\section*{Trench-corner field in 4H-SiC: what shifts the exponent?}

\textbf{Starting point.} A metal film of zero thickness covers the floor of a trench in 4H-SiC and ends at the bottom corner. A dielectric fills the trench. Around the corner line the semiconductor takes the angle $t_1=3\pi/2$ and the dielectric takes $t_2=\pi/2$. I treat both media as isotropic and linear, with assumed relative permittivities 10 (semiconductor, $\varepsilon_1$) and 4 (dielectric, $\varepsilon_2$), so the numbers below belong to this model. The edge is straight and sharp, the metal is at potential zero, and the semiconductor--dielectric interface carries neither sheet charge nor a dipole layer.

\textbf{Question.} The field magnitude near the corner varies as $r^{\nu-1}$. In which direction, and by how much, does $\nu$ move if I change one thing at a time:
\begin{itemize}
\item[(a)] the dielectric gets relative permittivity 20 (assumed), or is replaced by a void with relative permittivity 1;
\item[(b)] solid metal fills half of the trench opening, leaving $t_2=\pi/4$;
\item[(c)] the sidewall leans outward by 5 degrees, with the metal still a film;
\item[(d)] the doping doubles?
\end{itemize}

\section*{The condition I reason from}

I measure $\theta$ from the metal into the semiconductor and $\theta'$ from the metal into the dielectric. Without space charge, Laplace's equation and the metal boundary condition allow
\begin{equation}
\phi_1=A\,r^{\nu}\sin\nu\theta,\qquad \phi_2=B\,r^{\nu}\sin\nu\theta' .
\end{equation}
Finite field energy at the corner requires $\nu>0$. The field magnitude in the semiconductor is $\nu|A|r^{\nu-1}$, the same in all directions. At the interface, continuity of the potential and of the normal displacement gives
\begin{equation}
A\sin\nu t_1=B\sin\nu t_2,\qquad
\varepsilon_1A\cos\nu t_1=-\varepsilon_2B\cos\nu t_2 .
\end{equation}
The minus sign arises because $\theta$ and $\theta'$ run in opposite senses. Dividing, where the sines are nonzero,
\begin{equation}
F(\nu)=\varepsilon_1\cot\nu t_1+\varepsilon_2\cot\nu t_2=0 .
\label{eq:F}
\end{equation}
For $t_2<t_1$, $F$ falls steadily from $+\infty$ to $-\infty$ over $0<\nu<\pi/t_1$. There is one root in that interval, and it is the smallest positive exponent. It leads as $r\to0$ if its amplitude is nonzero.

For the starting geometry I set $x=\nu\pi/2$ and clear the denominators:
\begin{equation}
\sin x\cos x\left[\varepsilon_1(\cos^2x-3\sin^2x)+\varepsilon_2(3\cos^2x-\sin^2x)\right]=0 .
\end{equation}
The bracket supplies the smallest root,
\begin{equation}
\cot^2\frac{\nu\pi}{2}=\frac{3\varepsilon_1+\varepsilon_2}{\varepsilon_1+3\varepsilon_2}=\frac{3+k}{1+3k},\qquad k=\frac{\varepsilon_2}{\varepsilon_1}.
\label{eq:closed}
\end{equation}
The model has $\nu=$ 0.431.

\section*{Predictions before computing}

\textbf{(a) Permittivity.} The right side of \eqref{eq:closed} has the derivative $-8/(1+3k)^2$ with respect to $k$, so $\nu$ rises with $\varepsilon_2$. It runs from $1/3$ for $k\to0$, through $1/2$ at $k=1$, to $2/3$ for $k\to\infty$. The new dielectric has $k>1$, so I expect $\nu$ between $1/2$ and $2/3$: a weaker singularity. The void must move $\nu$ down, but not below $1/3$.

\textbf{(b) More metal.} Lowering $t_2$ at fixed $t_1$ raises $\cot\nu t_2$, hence $F$, and pushes the root up. To get the size I try $\nu=1/2$:
\begin{equation}
F(1/2)=-\varepsilon_1+(1+\sqrt2)\,\varepsilon_2 .
\end{equation}
In units where $\varepsilon_0=1$ this is negative for the model, so the root lies between the starting value and $1/2$.

\textbf{(c) Leaning sidewall.} Here two angles change together, $dt_2=-dt_1$. The semiconductor loses angle, which raises $\nu$; the dielectric gains angle, which lowers it. Differentiating \eqref{eq:F},
\begin{equation}
\frac{d\nu}{dt_1}=-\nu\,
\frac{\varepsilon_1\csc^2\nu t_1-\varepsilon_2\csc^2\nu t_2}
{\varepsilon_1t_1\csc^2\nu t_1+\varepsilon_2t_2\csc^2\nu t_2}.
\label{eq:slope}
\end{equation}
At the starting geometry I use $\cot\nu t_1=-k\cot\nu t_2$ and \eqref{eq:closed} to reduce the numerator of the fraction to
\begin{equation}
\frac{(\varepsilon_1-\varepsilon_2)^2(\varepsilon_1+\varepsilon_2)}{\varepsilon_1(\varepsilon_1+3\varepsilon_2)} .
\end{equation}
This is positive for unequal permittivities. A small outward lean, $dt_1<0$, therefore raises $\nu$ whichever permittivity is larger. The straight-line estimate of the rise is 0.0012.

\textbf{(d) Doping.} I assume uniform, fully depleted donors near the corner, with charge density $\rho$. Poisson's equation then needs a particular solution proportional to $r^2$, possibly with a logarithm. Its field vanishes at the corner, so I predict no change in $\nu$.

\section*{Calculation}

I solve \eqref{eq:F} for each geometry. To express the size as a field ratio, I compare the leading term at $r=$ 1 nm with that at $R=$ 100 nm:
\begin{equation}
M=\frac{E(r)}{E(R)}=\left(\frac{R}{r}\right)^{1-\nu}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Case & $\nu$ & $M$\\ \hline
Starting corner & 0.4313 & 13.7\\
(a) higher permittivity & 0.5533 & 7.82\\
(a) void & 0.3658 & 18.5\\
(b) half the opening metal & 0.4970 & 10.1\\
(c) leaning sidewall & 0.4326 & 13.6\\
(d) doubled doping & 0.4313 & 13.7
\end{tabular}
\end{center}

The signs agree with the predictions. In (c) the root rises by 0.0013, more than the straight-line estimate but less than a tenth of the rise in (b). The opposing angle changes largely cancel.

The exponent rises with the permittivity of the dielectric in both geometries when $\nu$ is plotted against $\varepsilon_2$ for the metal film and for the half-filled opening, with $\varepsilon_1=$ 10 and $t_1=3\pi/2$ held fixed. With the film, $\nu$ reaches $1/2$ only at $\varepsilon_2=\varepsilon_1$; with metal in half the opening it does so already at $\varepsilon_2=$ 4.14.

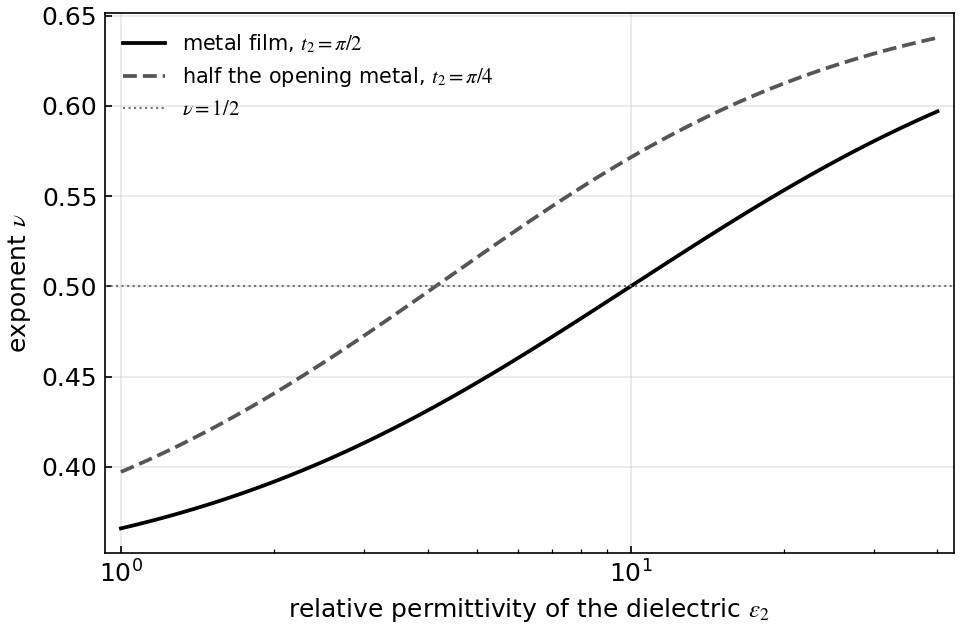

For (d) I check the space-charge term explicitly. A particular solution is
\begin{align}
\phi_1&=-\frac{\rho r^2}{4\varepsilon_1}(1-\cos2\theta)
+C_1r^2\left[\ln\frac{r}{R}\,\sin2\theta+\theta\cos2\theta\right],\\
\phi_2&=C_2r^2\left[\ln\frac{r}{R}\,\sin2\theta'+\theta'\cos2\theta'\right],
\end{align}
with
\begin{equation}
C_1=-\frac{\rho\,\varepsilon_2}{\pi\varepsilon_1(\varepsilon_1+3\varepsilon_2)},\qquad
C_2=\frac{\rho}{\pi(\varepsilon_1+3\varepsilon_2)} .
\end{equation}
It vanishes on the metal and satisfies both interface conditions. The logarithm is needed because $\nu=2$ is itself an allowed exponent here. Choosing another reference length instead of $R$ adds a charge-free $\nu=2$ term. On the semiconductor side of the metal the field magnitude of this solution is
\begin{equation}
E_\rho=|C_1|\,r\left|2\ln\frac{r}{R}+1\right| ,
\end{equation}
which tends to zero with $r$.

I assume 10 ionised donors per cube of edge $R$, and a leading field of 0.01 V/nm, that is 10.0 V/$\mu$m, at $R$. At the inner radius the leading term is 137 V/$\mu$m, while $E_\rho$ is 0.0086 V/$\mu$m. Doubling the doping doubles $E_\rho$ to 0.0172 V/$\mu$m. The local problem leaves the amplitude $A$ free, so doping can alter $A$ through the outer boundary conditions, but $\nu$ and the ratio $M$ stay put.

\textbf{Answer.} Higher dielectric permittivity, more metal in the opening and a small outward lean all raise $\nu$ and soften the singularity. A void lowers $\nu$ and sharpens it. Doping leaves $\nu$ unchanged.